Two-level truncation and gauge choice: a wrong Rabi model and its repair

The calculation in section 2 is wrong. It keeps two levels of a quantum well in the Coulomb gauge on the grounds that the well is strongly anharmonic, and it predicts that the electron raises the frequency of a cavity whose frequency it in fact lowers. Sections 3 and 4 locate the fault. Section 5 derives a two-level Coulomb-gauge Hamiltonian with the same spectrum as the dipole-gauge one, and section 6 measures both against the many-level problem.

1. Model and conventions

One electron of charge q = −e and effective mass m moves along the growth direction x of a square well with infinite walls at x = ±L/2. Its Hamiltonian is H₀ = p²/(2m) + V(x), and V is taken to be the whole static potential. The well lies between the capacitor plates of a lossless LC circuit with one mode of angular frequency ω_c. The field of the mode points along x and is uniform across the well, so the in-plane motion does not couple and is left out. The vector potential is

A = A₀X,  X = a + a†,  [a, a†] = 1.

For capacitance C and plate distance d, the root-mean-square vacuum voltage is √(ħω_c/(2C)), which gives A₀ = √(ħω_c/(2C))/(ω_c d).

The well has eigenfunctions ψ_n = √(2/L) sin[nπ(x/L + 1/2)] and energies E_n = n²π²ħ²/(2mL²), with n = 1, 2, … We write ω_kn = (E_k − E_n)/ħ. The intersubband frequency is ω₀ = ω₂₁ = 3π²ħ/(2mL²), and the ratio r = ω_c/ω₀ is taken to be below 1. The position elements vanish for even n + k, and for odd n + k they are

x_nk = −8Lnk/[π²(k² − n²)²].  (1)

The identity p = (im/ħ)[H₀, x] gives the momentum elements

p_kn = imω_kn x_kn.  (2)

The dimensionless coupling operator is λ = qA₀x/ħ. Its element between the two lowest levels is η = λ₁₂ = 16eA₀L/(9π²ħ), which is positive with our phases. The oscillator strengths f_nk = 2mω_kn x_nk²/ħ obey the Thomas–Reiche–Kuhn sum rule Σ_k f_nk = 1. With D = q²A₀²/(2mħ), this reads

λ_nk² ω_kn = D f_nk,  Σ_k λ_nk² ω_kn = D.  (3)

We abbreviate f = f₁₂ = 256/(27π²) = 0.961, so that D = η²ω₀/f.

The unitary T = exp(iλX) satisfies TpT† = p − qA. The Coulomb-gauge Hamiltonian is therefore

H_C = ħω_c a†a + TH₀T†
    = ħω_c a†a + H₀ − (q/m)pA + ħDX².  (4)

Since T†aT = a + iλ, the dipole-gauge Hamiltonian H_D = T†H_C T is

H_D = H₀ + ħω_c a†a + iħω_c λ(a† − a) + ħω_c λ².  (5)

With all levels kept, (4) and (5) are unitarily equivalent and have the same spectrum.

The projector on levels 1 and 2 is P. On this pair we use σ_z = |2⟩⟨2| − |1⟩⟨1|, σ_x = |1⟩⟨2| + |2⟩⟨1| and σ_y = i|1⟩⟨2| − i|2⟩⟨1|, with the zero of energy midway between the levels. The state |n, N⟩ has the electron in level n and N photons in the mode.

The quantity we want is the cavity pull δ, defined as the lowest excitation frequency of the coupled system minus ω_c. "Second order" means the term in η² of nondegenerate perturbation theory at fixed r. Numerical frequencies are quoted as angular frequency divided by 2π.

All parameters are assumed values of a model system: m = 0.07 mₑ, L = 20 nm, a cavity frequency of 1 THz, C = 10⁻¹⁷ F and d = 50 nm. They give an intersubband frequency of 9.74 THz, r = 0.103 and η = 0.100. The coupling g_D = ηω_c is then 100 GHz. Every number below belongs to this model.

2. WRONG ATTEMPT: project the Coulomb-gauge Hamiltonian

Step 1. The lowest transition out of the pair is ω₃₂ = 5ω₀/3, and the lowest allowed one from level 1 to a level outside the pair is ω₄₁ = 5ω₀. The anharmonicity ω₃₂ − ω₀ is 65 times g_D, and ω₃₂ is 16 times the cavity frequency. All transitions out of the pair are thus far from resonance.

Step 2 (wrong). "A distant level shifts the others by (coupling)²/(detuning), which vanishes as the detuning grows. Anharmonicity is a property of the well and has nothing to do with the gauge. We may therefore drop the levels above 2 from H_C just as well as from H_D."

Step 3. By (2), PpP = −mω₀x₁₂σ_y. The term ħDX² contains no electron operator and passes through the projection unchanged. Hence PH_C P is

H_naive = ħω_c a†a + (ħω₀/2)σ_z + ħg_C σ_y X + ħDX²,  (6)

with g_C = ηω₀ = g_D ω₀/ω_c.

Step 4. The operator σ_y X connects |1, N⟩ to |2, N + 1⟩ and |2, N − 1⟩ with squared elements N + 1 and N, and the mean of X² is 2N + 1. To second order, the frequency of |1, N⟩ moves by

D(2N + 1) − g_C²(N + 1)/(ω₀ + ω_c) − g_C²N/(ω₀ − ω_c).

The pull is the difference between N = 1 and N = 0:

δ_naive = 2D − 2g_C²ω₀/(ω₀² − ω_c²)
        = 2η²ω₀[1/f − 1/(1 − r²)].  (7)

Wrong answer. Expression (7) is positive for r < √(1 − f) = 0.198, and our cavity lies in that range. It gives a pull of +5.93 GHz, and numerical diagonalisation of (6) gives +15.0 GHz. The attempt concludes that the electron pushes the cavity up in frequency.

3. The symptom

The two gauges disagree

If step 2 were right, truncating (5) would give the same pull. Our convention for that truncation is to replace x by PxP = x₁₂σ_x wherever it occurs, so that λ becomes ησ_x and λ² becomes η². The result is the dipole-gauge Rabi model

H_dip = ħω_c a†a + (ħω₀/2)σ_z + iħg_D σ_x(a† − a) + ħg_D²/ω_c.  (8)

The last term is a constant and cancels in the pull. Repeating step 4 with g_D in place of g_C and without the term in D gives

δ_dip = −2g_D²ω₀/(ω₀² − ω_c²) = −2η²ω₀r²/(1 − r²).  (9)

This is −2.09 GHz, of the opposite sign to (7). Subtracting the two formulas leaves

δ_naive − δ_dip = 2η²ω₀(1/f − 1) = 2D(1 − f).

A unitary transformation preserves level spacings, so none connects (6) with (8). At least one of the two truncations has failed.

A constant vector potential moves the levels

A second test identifies the culprit. Drop the field energy and replace X by a real number ξ. The vector potential is then constant in space and time and carries no electric or magnetic field. The untruncated electron Hamiltonian is TH₀T†, with eigenvalues E_n for every ξ.

The electron part of (6) has instead the eigenvalues

ε± = ħDξ² ± (ħω₀/2)√(1 + 4η²ξ²).  (10)

Their separation depends on ξ. At ξ = 1, the root-mean-square value of X in the vacuum, it exceeds the intersubband frequency by 194 GHz. The model (6) thus responds to a pure gauge potential. Deleting or rescaling ħDX² cannot cure this, because that term moves both levels equally.

The lower eigenvalue expands as

ε₋ = −ħω₀/2 + ħω₀[(1/f − 1)η²ξ² + η⁴ξ⁴ + …].

Restoring X for ξ and averaging over photon states turns the quadratic term into a pull of 2η²ω₀(1/f − 1), which is the discrepancy found above. The quartic term is just as spurious. The mean of X⁴ is 15 for one photon and 3 for none, so this term contributes 12η⁴ω₀, or 11.8 GHz. That exceeds the value of (7), so the second-order formula does not represent even the wrong model (6) at our coupling.

4. The faulty line

The fault is in step 2, which holds the coupling fixed while the detuning grows. In H_D the transition n → k couples with strength ħω_c|λ_nk|. In H_C it couples through p, and by (2) its strength is ħ|ω_kn λ_nk|. For a given dipole element, the momentum element grows in proportion to the transition frequency. In our well x₂₃/x₁₂ = 27/25, whereas p₃₂/p₂₁ = 9/5: the discarded transition couples more strongly than the retained one.

For ω_kn ≫ ω_c the field can be treated as static while level k is eliminated. The term linear in the field then shifts level n by the following amounts, each multiplied by the square of the field quadrature that appears in the coupling:

dipole gauge:  −ħω_c²λ_nk²/ω_kn,
Coulomb gauge:  −ħω_kn λ_nk² = −ħD f_nk.

At fixed dipole element the first falls as 1/ω_kn, as step 2 supposed. The second grows as ω_kn.

The sum rule fixes the total that was thrown away in the Coulomb gauge. Since f₁₂ = f and f₂₁ = −f,

Σ_(k>2) f₁ₖ = 1 − f,  Σ_(k>2) f₂ₖ = 1 + f.  (11)

The discarded levels therefore shift level 1 by −ħD(1 − f)X² and level 2 by −ħD(1 + f)X². Their energies have dropped out of these totals. Because f is positive, the shift of level 2 is larger in magnitude than the term ħDX² that step 3 kept. The derivation used the sum rule and ω_kn ≫ ω_c for every discarded transition, so raising the discarded levels further does not remove these shifts.

Adding the missing shifts to ħDX² gives +ħDfX² for level 1 and −ħDfX² for level 2. By parity, the discarded levels produce no element between 1 and 2 at this order. With Df = η²ω₀, the quadratic term of the two-level model has to be

−ħη²ω₀σ_z X²  (12)

in place of ħDX². The wrong attempt kept the whole A² term and discarded the part of the pA coupling that cancels against it.

The same fault shows in the commutator. The projected operators obey [PxP, PpP] = −iħfσ_z, in place of [x, p] = iħ. The relation TpT† = p − qA rests on the canonical commutator, so it does not carry over to the projected operators.

5. The mended derivation

The first line of (4) states the coupling without using that commutator: conjugate the electron Hamiltonian with a unitary generated by x, then add the field energy. We truncate first and apply this rule afterwards.

The truncated electron Hamiltonian is (ħω₀/2)σ_z, and the truncated generator is ησ_x X. Since σ_x² = 1, its exponential is

W = exp(iησ_x X) = cos(ηX) + iσ_x sin(ηX).  (13)

The generator is Hermitian, so W is unitary on the space of two levels and one mode.

Because σ_x anticommutes with σ_z, we have σ_z W† = Wσ_z. Using σ_xσ_z = −iσ_y,

Wσ_z W† = W²σ_z = σ_z cos(2ηX) + σ_y sin(2ηX).

Adding the field energy gives the gauge-consistent Coulomb-gauge Rabi model:

H = ħω_c a†a + (ħω₀/2){σ_z cos[2η(a + a†)] + σ_y sin[2η(a + a†)]},  (14)

with η = g_D/ω_c. Three properties of (14) remove the symptoms.

First, it has the spectrum of the dipole-gauge model. The commutator [X, a] = −1 gives W†aW = a + iησ_x, and hence

W†HW = (ħω₀/2)σ_z + ħω_c(a† − iησ_x)(a + iησ_x)
     = (ħω₀/2)σ_z + ħω_c a†a + iħηω_c σ_x(a† − a) + ħη²ω_c.

This is (8), including its constant. The two models are isospectral for every η and every r.

Second, it passes the test with a constant potential. For X = ξ the braces in (14) contain the component of σ along a unit vector, whose eigenvalues are ±1. The levels stay at ±ħω₀/2 for every ξ.

Third, its expansion in η is

H = ħω_c a†a + (ħω₀/2)σ_z + ħg_C σ_y X − ħη²ω₀σ_z X² + …

The linear term is that of (6), so the relation g_C = g_D ω₀/ω_c was not itself the mistake. The quadratic term is (12), which we obtained independently by eliminating the higher levels. Step 4 with this term gives the pull 2η²ω₀ − 2η²ω₀/(1 − r²), which equals (9).

6. The size of the error

Second order with all levels

Agreement between (14) and (8) does not yet show that either is close to the untruncated problem. For that comparison, write the second-order frequency shift of |n, N⟩ as a sum over levels k. In the Coulomb gauge we distribute D over the levels by (3). In the dipole gauge we use (λ²)_nn = Σ_k λ_nk². With ω = ω_kn, level k contributes

Coulomb:  λ_nk²[ω(2N + 1) − ω²(N + 1)/(ω + ω_c) − ω²N/(ω − ω_c)],
dipole:  λ_nk²[ω_c − ω_c²(N + 1)/(ω + ω_c) − ω_c²N/(ω − ω_c)].

Both reduce to

λ_nk²[ωω_c/(ω + ω_c) − 2Nωω_c²/(ω² − ω_c²)].  (15)

The gauges agree level by level when each level takes its share of the quadratic term with it. For n = 1, the part proportional to N gives the pull

δ_full = −2Dω_c² Σ_k f₁ₖ/(ω_k1² − ω_c²).  (16)

For r < 1 every term lowers the cavity frequency, so the upward shift of section 2 has the wrong sign. The sum (16) gives −2.089 GHz, and its term k = 2 is the mended result (9), −2.086 GHz.

The remaining terms have ω_k1 ≥ 5ω₀ and total oscillator strength 1 − f. The error of the mended model therefore obeys

|δ_full − δ_dip|/|δ_dip| ≤ (1/f − 1)(1 − r²)/(25 − r²).

The bound is 0.16 %, and the summed value is 0.13 %. For the wrong model the corresponding ratio is

(δ_naive − δ_dip)/|δ_dip| = (1/f − 1)(1 − r²)/r²,

which is 384 %. This ratio does not contain η, so weakening the coupling does not remove it. It grows as 1/r² when the cavity is tuned further below the transitions of the well, the direction in which step 2 promised improvement.

The wrong pull (7) and the mended pull (9) are compared in the figure with the sum over all levels (16), all to second order, as r varies at fixed η = 0.100 and a fixed intersubband frequency of 9.74 THz. The mended curve is indistinguishable from the full one on this scale, and both vanish as r → 0. The wrong curve lies above the mended one by 2D(1 − f), or 8.02 GHz, at every r, which gives it the wrong sign below r = 0.198.

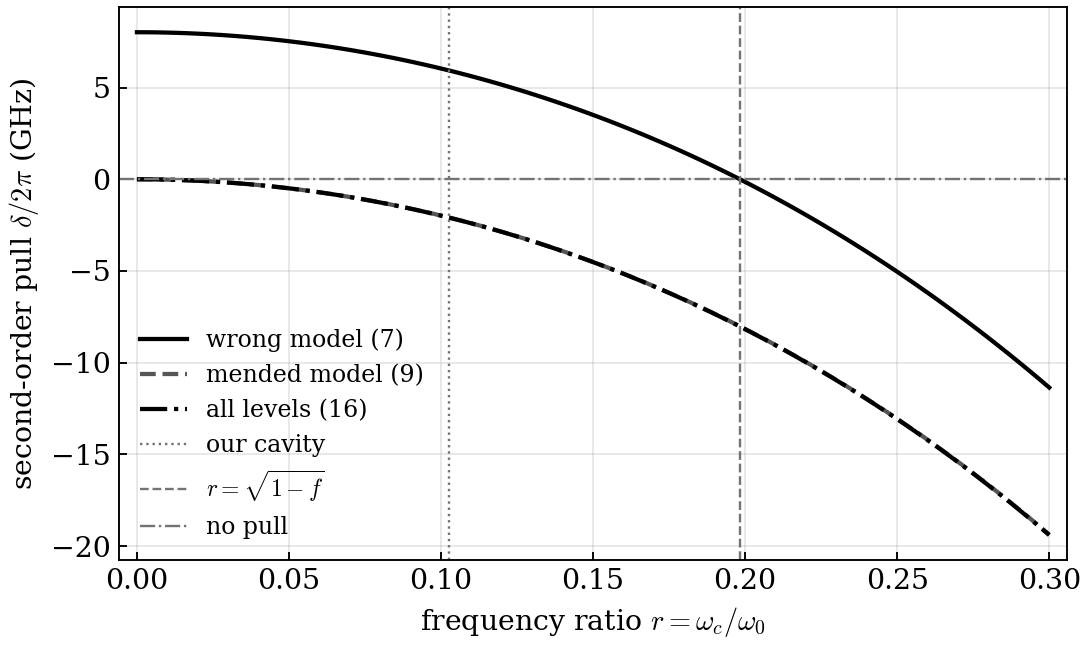

Beyond second order

We diagonalise (6) with 30 photon states and (8), which stands for (14), with 12. The reference is (5) with 8 well levels and 12 photon states, with λ² formed as the square of the 8-level matrix of λ. The unitary replacements a → ia in the dipole gauge and σ_y → σ_x in the Coulomb gauge make the matrices real. Besides the coupling of section 1 we take two assumed values of η at the same r. The entries are pulls in GHz.

η | wrong model (6) | mended model (14) | 8 levels (5)
0.02 | +0.253 | −0.08300 | −0.08310
0.100 | +15.0 | −2.087 | −2.086
0.3 | +335 | −18.75 | −18.44

Reducing the reference to 6 levels and 10 photon states, or (6) to 24 photon states, changes the corresponding entry in the last row by less than 0.1 %.

The wrong model has the wrong sign in all three rows. At the coupling of section 1 it misses the reference by 17.1 GHz, which is 8.2 times the magnitude of the pull itself. The mended model misses it by 0.071 %. In the last row the errors are 353 GHz for the wrong model and 0.31 GHz for the mended one.

The intersubband line

Let Δ be the second-order shift of the transition from |1, 0⟩ to |2, 0⟩. In the two-level models the upper state moves by g²/(ω₀ − ω_c) and the lower by −g²/(ω₀ + ω_c), with g = g_C for (6) and g = g_D for (8). The last term of each Hamiltonian moves both states equally. For all levels we use (15) with N = 0. The three results are

Δ_naive = 2η²ω₀/(1 − r²),
Δ_dip = 2η²ω₀r²/(1 − r²),
Δ_full = Dω_c[Σ_k f₂ₖ/(ω_k2 + ω_c) − Σ_k f₁ₖ/(ω_k1 + ω_c)].

They amount to 198 GHz, 2.09 GHz and 13.2 GHz. As ω_c → 0 at fixed A₀, the last two vanish, as the test with a constant potential requires, while Δ_naive tends to 2η²ω₀.

The wrong model overshoots by 185 GHz. The mended model falls short by 11.1 GHz, a smaller error but still most of the shift. Nearly all of that shortfall is the term n = 2, k = 3 of (15), λ₂₃²ω₃₂ω_c/(ω₃₂ + ω_c) = 11.0 GHz. At fixed dipole element this term tends to ω_cλ₂₃² for large ω₃₂. That is the share of level 3 in the last term of (5), which the replacement of x by PxP omits. It is independent of N and so does not enter the second-order pull.

Within the premises of section 1, (14) is equivalent to the dipole-gauge Rabi model at every coupling, and its second-order error against the full well is the sum of the omitted terms (15). In this cavity two levels suffice for the pull to the accuracy found above, while (14) misses most of the vacuum shift of the intersubband line, because replacing x by PxP omits the share of level 3 in λ².